# The Graf–Solovej asymptotics of the electron gas at high density

## Premises and claim

I use Hartree atomic units and nonrelativistic electrons of spin 1/2. I put $N$ of them in a periodic cube of side $L$ and volume $V$, with a uniform neutralising background that removes the $\mathbf q=0$ component of the Coulomb interaction. Let $n=N/V$ and $\rho_{\mathbf q}=\sum_j e^{-i\mathbf q\cdot\mathbf x_j}$, with $\mathbf q\in(2\pi/L)\mathbb Z^3$. A smooth, normalised, antisymmetric state $\Psi$ has energy $T+U$, where

$$T=\Big\langle\sum_j \tfrac12 p_j^2\Big\rangle,\qquad U=\frac1{2V}\sum_{\mathbf q\ne0}\frac{4\pi}{q^2}\Big(\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle-N\Big).\tag{1}$$

Let $E$ be the infimum of $T+U$. I send $L\to\infty$ at fixed $n$, through values of $N$ that fill complete shells of plane waves, and write $\varepsilon$ for any limit point of $E/N$. The limit $n\to\infty$ comes afterwards. With

$$k_F=(3\pi^2n)^{1/3},\qquad r_s=\Big(\frac3{4\pi n}\Big)^{1/3},\qquad \kappa=k_Fr_s=\Big(\frac{9\pi}4\Big)^{1/3},$$

I shall prove that, for a constant $C$ independent of the density,

$$\varepsilon_0-C\,r_s^{-4/5}\le\varepsilon\le\varepsilon_0,\qquad \varepsilon_0=\frac3{10}k_F^2-\frac{3k_F}{4\pi}.\tag{2}$$

The Fermi projector $P$ projects on the $N$ lowest plane-wave spin orbitals, and $Q=1-P$. A subscript 0 marks values in the Slater determinant of these orbitals. For a one-body operator $M$ I write $\mathrm d\Gamma(M)=\sum_jM_j$, so that $[\mathrm d\Gamma(M),\mathrm d\Gamma(M')]=\mathrm d\Gamma([M,M'])$. The one-particle density matrix $\gamma$ of $\Psi$ is defined by $\langle\mathrm d\Gamma(M)\rangle=\operatorname{Tr}\gamma M$. It has trace $N$, and antisymmetry gives $0\le\gamma\le1$. I measure its deviation from $P$ by the fraction of electrons outside the Fermi sea, which equals the fraction of holes inside:

$$\delta=\frac1N\operatorname{Tr}\gamma Q=\frac1N\operatorname{Tr}(1-\gamma)P,\qquad 0\le\delta\le1.$$

I need one fact of geometry. Two balls of radius $r$ with centres a distance $d\le2r$ apart share two caps, of total volume

$$2\int_{d/2}^r\pi(r^2-x^2)\,dx=\frac{4\pi}3r^3f(d/r),\qquad f(s)=1-\frac{3s}4+\frac{s^3}{16}.$$

I set $f=0$ for $s>2$ and note that $\int_0^2f\,ds=2-\tfrac32+\tfrac14=\tfrac34$.

## Step 1. Upper bound from the determinant

As $L\to\infty$ the occupied wave vectors fill the ball of radius $k_F$ uniformly. The mean of $k^2/2$ over that ball gives $T_0/N\to\tfrac3{10}k_F^2$.

For $\mathbf q\neq0$, Wick's theorem says that $\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle_0$ is $N$ minus the number of occupied spin orbitals that remain occupied when shifted by $\mathbf q$. That number, divided by $N$, tends to the fractional overlap $f(q/k_F)$ of two Fermi balls. Since $1/q^2$ is locally integrable in three dimensions, the sum in (1) becomes

$$\frac{U_0}N\to-\frac12\int\frac{d^3q}{(2\pi)^3}\frac{4\pi}{q^2}f(q/k_F)=-\frac{k_F}\pi\int_0^2f\,ds=-\frac{3k_F}{4\pi}.$$

The variational principle now gives $\varepsilon\le\varepsilon_0$. For the lower bound I must control an arbitrary $\Psi$. I shall bound its gain in interaction energy and its cost in kinetic energy, both in terms of $\delta$.

## Step 2. The interaction as number fluctuations in balls

The substitution $s=d/r$ proves the Fefferman–de la Llave formula,

$$\frac1\pi\int_0^\infty\frac{dr}{r^5}\,\frac{4\pi}3r^3f(d/r)=\frac4{3d}\int_0^2f\,ds=\frac1d.$$

The overlap volume is the convolution of a ball's indicator function with itself. The indicator has the Fourier transform $\chi_r(q)=4\pi(\sin qr-qr\cos qr)/q^3$, so the transformed formula is $4\pi/q^2=\pi^{-1}\int_0^\infty\chi_r(q)^2\,r^{-5}dr$. Inserting this in (1), once for $\Psi$ and once for the determinant, I get

$$\frac{U-U_0}N=\frac1{2\pi n}\int_0^\infty\frac{dr}{r^5}\,(G-G_0),\qquad G(r)=\frac1{V^2}\sum_{\mathbf q\ne0}\chi_r(q)^2\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle\ge0.\tag{3}$$

**Radii $r\ge L/2$.** Here $qr\ge\pi$, hence $|\chi_r|\le4\pi(1+qr)/q^3\le8\pi r/q^2$. With $G\ge0$ and $\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle_0\le N$, these radii contribute at least

$$-\frac{64\pi}{VL^2}\sum_{\mathbf q\ne0}q^{-4}$$

to (3). The sum converges and is proportional to $L^4$, so this loss is $O(1/L)$, independently of $\Psi$.

**Radii $r<L/2$.** Such a ball does not meet its periodic images. Multiplication by the indicator of the ball centred at $\mathbf z$ is therefore a projector $X$, and $\mathrm d\Gamma(X)$ counts the electrons inside. I define

$$m=\operatorname{Tr}PX=\frac{4\pi}3r^3n=\Big(\frac r{r_s}\Big)^3,\qquad F=\mathrm d\Gamma(X)-m.$$

An overbar will denote the average over $\mathbf z$ in the cube; thus $\overline X$ is $m/N$ times the identity. As a function of $\mathbf z$, $F$ has zero mean and Fourier coefficients $\chi_r(q)\rho_{\mathbf q}/V$. Parseval's theorem gives $G=\overline{\langle F^2\rangle}$. In the determinant, Wick's theorem gives

$$G_0=\sigma\equiv\operatorname{Tr}PXQX=m-\operatorname{Tr}(PXP)^2,\qquad0\le\sigma\le m,$$

and $\sigma$ is independent of $\mathbf z$ because $P$ commutes with translations. With $m$ as the variable, the measure in (3) is

$$\frac{dr}{2\pi n\,r^5}=\frac2{9r_s}\,m^{-7/3}\,dm.\tag{4}$$

Two bounds follow at once. First, $G\ge0$ and $\sigma\le m$. Second, $\mathrm d\Gamma(X)$ has integer eigenvalues, so its square is at least as large as itself, and averaging gives $G\ge m-m^2\ge\sigma-m^2$. Hence

$$G-\sigma\ge-m,\qquad G-\sigma\ge-m^2.\tag{5}$$

## Step 3. The correlation inequality

I now want a bound on $G-\sigma$ that vanishes with $\delta$. The operator $A=\mathrm d\Gamma(PXQ)$ moves an electron from outside the Fermi sea to inside it. From it I form the anti-Hermitian operator

$$K=A^\dagger-A=\mathrm d\Gamma([X,P]).$$

Since $(F-K)^\dagger(F-K)=F^2-[F,K]+K^\dagger K$ is nonnegative,

$$\langle F^2\rangle\ge\langle[F,K]\rangle-\|K\Psi\|^2.\tag{6}$$

I estimate the two terms on the right in turn.

**The commutator.** Because $X^2=X$,

$$[F,K]=\mathrm d\Gamma([X,[X,P]])=\mathrm d\Gamma(XP+PX-2XPX).$$

Its expectation in the determinant is $2m-2\operatorname{Tr}(PXP)^2=2\sigma$. The average $\overline{XPX}$ commutes with translations and acts trivially on spin, so it is diagonal in plane waves. It also lies between 0 and $\overline X$. I write it as $(m/N)g$ with $0\le g\le1$, and obtain

$$\overline{\langle[F,K]\rangle}=\frac{2m}N\operatorname{Tr}\gamma(P-g).$$

Passing from $P$ to $\gamma$ removes a total occupation $N\delta$ from orbitals inside the sea, where $P-g\le1$. It adds the same occupation outside, where $P-g\ge-1$. The trace thus falls by at most $2N\delta$, and

$$\overline{\langle[F,K]\rangle}\ge2\sigma-4m\delta.\tag{7}$$

**The norm.** Let $e_k$ be an orthonormal basis of the range of $X$, and let $c^\dagger(u)$ create an electron in the orbital $u$. Then $A=\sum_kc^\dagger(Pe_k)\,c(Qe_k)$. The anticommutation relations imply $\|c^\dagger(u)\|=\|u\|$. The triangle and Cauchy–Schwarz inequalities therefore give

$$\eta\equiv\|A\Psi\|\le\sum_k\|Pe_k\|\,\|c(Qe_k)\Psi\|\le\big(m\operatorname{Tr}\gamma QXQ\big)^{1/2}.$$

The average of $\operatorname{Tr}\gamma QXQ$ is $(m/N)\operatorname{Tr}\gamma Q=m\delta$. Consequently $\overline{\eta^2}\le m^2\delta$ and, by Cauchy–Schwarz again, $\overline\eta\le m\sqrt\delta$.

For $A^\dagger$ I use

$$[A,A^\dagger]=\mathrm d\Gamma(PXQXP)-\mathrm d\Gamma(QXPXQ).$$

Both one-body operators here are nonnegative, and the first has trace $\sigma$. As $0\le\gamma\le1$, the expectation of the commutator is at most $\sigma$, which means $\|A^\dagger\Psi\|^2\le\sigma+\eta^2$. Using $\sqrt{\sigma+\eta^2}\le\sqrt\sigma+\eta$, I find

$$\|K\Psi\|^2\le\Big(\sqrt{\sigma+\eta^2}+\eta\Big)^2\le\sigma+2\eta\sqrt\sigma+4\eta^2.$$

I average this, use $\sqrt\sigma\le\sqrt m$ in the middle term, and insert the result with (7) in the average of (6):

$$\boxed{G-\sigma\ge-4m\delta-2m^{3/2}\delta^{1/2}-4m^2\delta.}\tag{8}$$

The left side is a two-particle quantity, while the state enters the right side through the one-particle deviation $\delta$.

## Step 4. Summing over ball sizes

For $0<\delta\le1$ I use the second bound of (5) when $m<\delta$, inequality (8) when $\delta\le m\le1/\delta$, and the first bound of (5) when $m>1/\delta$. Each of these bounds is nonpositive, so extending the integral past $r=L/2$ preserves the inequality. With the weight $m^{-7/3}$ from (4), the three losses are

$$\int_0^\delta m^{-1/3}dm=\tfrac32\delta^{2/3},$$

$$\int_\delta^{1/\delta}\big(4\delta m^{-4/3}+2\delta^{1/2}m^{-5/6}+4\delta m^{-1/3}\big)dm=12(\delta^{2/3}-\delta^{4/3})+12(\delta^{1/3}-\delta^{2/3})+6(\delta^{1/3}-\delta^{5/3}),$$

$$\int_{1/\delta}^\infty m^{-4/3}dm=3\delta^{1/3}.$$

Since $\delta^{2/3}\le\delta^{1/3}$, their sum obeys

$$21\delta^{1/3}+\tfrac32\delta^{2/3}-12\delta^{4/3}-6\delta^{5/3}\le\tfrac{45}2\delta^{1/3}.$$

Multiplying by $2/(9r_s)$ and restoring the large balls, I have

$$\frac{U-U_0}N\ge-\frac{5\,\delta^{1/3}}{r_s}-O(1/L).\tag{9}$$

For $\delta=0$ this follows directly from (8).

## Step 5. The kinetic cost of the deviation

Let $\tau(\nu)$ be the least kinetic energy of a total occupation $\nu$ distributed over plane waves with occupations between 0 and 1. It is reached by filling the levels from the bottom, and $T_0=\tau(N)$. The occupation $N-N\delta$ inside the sea costs at least $\tau(N-N\delta)$. The occupation $N\delta$ outside costs at least $\tau(N+N\delta)-\tau(N)$. Therefore

$$T-T_0\ge\tau(N+N\delta)+\tau(N-N\delta)-2\tau(N).$$

Filling a ball of radius $s^{1/3}k_F$, as in Step 1, gives $\tau(sN)/N\to\tfrac3{10}k_F^2s^{5/3}$. The convergence is uniform on $0\le s\le2$, because the functions are monotone and the limit is continuous.

The function $(1+\delta)^{5/3}+(1-\delta)^{5/3}-2$ vanishes at $\delta=0$ together with its slope. Its second derivative is $\tfrac{10}9[(1+\delta)^{-1/3}+(1-\delta)^{-1/3}]$, which is at least $\tfrac{20}9$ by convexity of $s^{-1/3}$. The function is thus at least $\tfrac{10}9\delta^2$, and

$$\frac{T-T_0}N\ge\frac13k_F^2\delta^2-o(1),\tag{10}$$

where the last term vanishes as $L\to\infty$, uniformly in $\Psi$.

## Step 6. The lower bound

I add (9) and (10), minimise over $\delta$ to cover every state, and let $L\to\infty$:

$$\varepsilon-\varepsilon_0\ge\min_{\delta\ge0}\Big(\frac{\kappa^2\delta^2}{3r_s^2}-\frac{5\delta^{1/3}}{r_s}\Big).$$

The bracket is convex, and its derivative vanishes at $\delta_*=(5r_s/2\kappa^2)^{3/5}$. There the first term equals $\tfrac56\delta_*^{1/3}/r_s$, so the minimum is $-\tfrac{25}6\delta_*^{1/3}/r_s$. This proves (2), with

$$C=\frac{25}6\Big(\frac5{2\kappa^2}\Big)^{1/5},$$

which evaluates to 3.86. Under the premises attached to (1), the bounds (2) hold at every density. Since $r_s^{-4/5}\propto n^{4/15}$, they give, as $n\to\infty$,

$$\boxed{\varepsilon=\frac3{10}(3\pi^2n)^{2/3}-\frac34\Big(\frac{3n}\pi\Big)^{1/3}+O(n^{4/15}).}\tag{11}$$

The remainder is $o(n^{1/3})$ because $\tfrac4{15}=\tfrac13-\tfrac1{15}$. The correlation energy, defined here as $\varepsilon-\varepsilon_0$, is nonpositive, and its ratio to the exchange term tends to zero at least as fast as $n^{-1/15}$.

The plot below shows the two bounds (2) against $r_s$, with the kinetic term $\tfrac3{10}k_F^2$ subtracted and the rest divided by the size $3k_F/4\pi$ of the exchange term. The lower bound rises to meet the upper one at $-1$ as $r_s\to0$, but the gap between them, 8.42$\,r_s^{1/5}$ on this scale, closes slowly. It is narrower than the exchange term only for $r_s$ below 2.4 × 10⁻⁵ bohr.

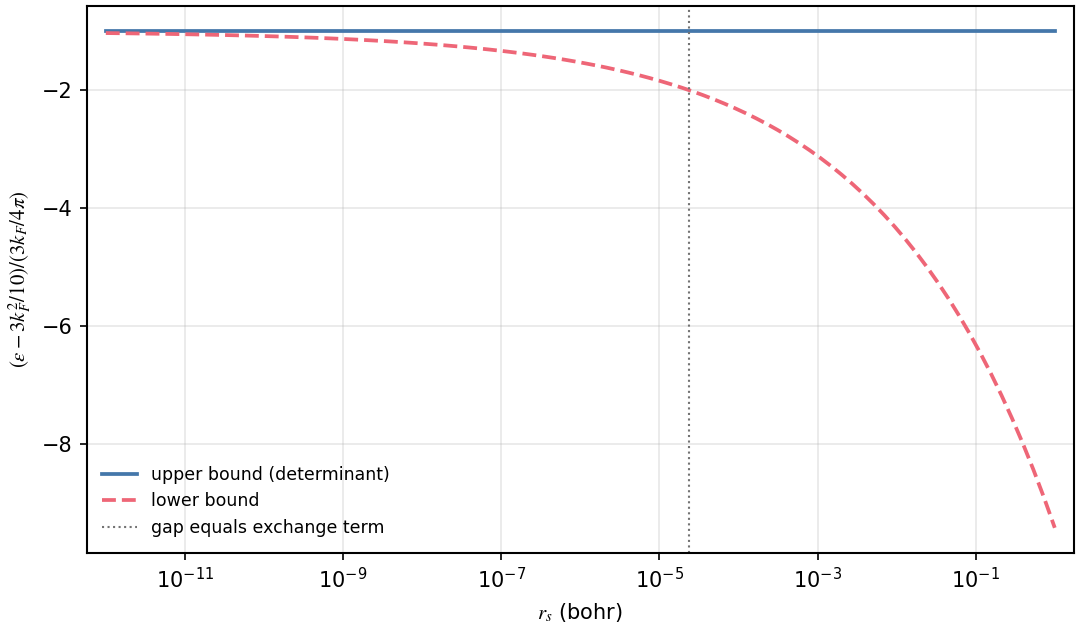

## Illustration: the Dirac exchange term for bismuth

I model a neutral atom with nuclear charge $Z$ = 83 by two assumptions. First, each volume element has the energy per electron of the uniform gas at the local density $n=k_F^3/3\pi^2$. Second, at distance $r$ from the nucleus the local Fermi momentum obeys the Thomas–Fermi relation with an assumed screening function:

$$\frac12k_F(r)^2=\frac Zr\,\frac1{(1+r/\ell)^2}.$$

Neutrality fixes the length $\ell$. With $u=r/\ell$ and $\int_0^\infty u^{1/2}(1+u)^{-3}du=\pi/8$,

$$Z=\int n\,d^3r=\frac4{3\pi}(2Z\ell)^{3/2}\,\frac\pi8,\qquad\text{so}\qquad\ell=\Big(\frac9{2Z}\Big)^{1/3}.$$

The second term of (11), integrated over the electrons, is the Dirac exchange energy:

$$E_x=-\frac34\Big(\frac3\pi\Big)^{1/3}\int n^{4/3}d^3r=-\frac1{4\pi^3}\int k_F^4\,d^3r=-\frac{4Z^2\ell}{\pi^2}\int_0^\infty\frac{du}{(1+u)^4}.$$

The last integral is $1/3$, so

$$E_x=-\frac4{3\pi^2}\Big(\frac92\Big)^{1/3}Z^{5/3}.$$

The coefficient of $-Z^{5/3}$ is 0.223. For the model bismuth atom, $\ell$ is 0.378 bohr and $E_x$ is −352 hartree, or −115 eV per electron.

By (2), the model's correlation energy lies between $-\Delta$ and 0, where

$$\Delta=C\int n\,r_s^{-4/5}\,d^3r=\frac{4C}{3\pi\kappa^{4/5}}\,\ell^3\Big(\frac{2Z}\ell\Big)^{19/10}B\big(\tfrac{11}{10},\tfrac{27}{10}\big)$$

and $B$ is Euler's beta function. Thus $\Delta\propto Z^{23/15}$, and $\Delta/|E_x|$ falls as $Z^{-2/15}$: within the model, the Dirac term is the leading part of the exchange and correlation energy as $Z\to\infty$. At $Z$ = 83 the ratio $\Delta/|E_x|$ is 4.9, so for bismuth the interval that (2) allows for the correlation energy is still wider than the exchange term itself.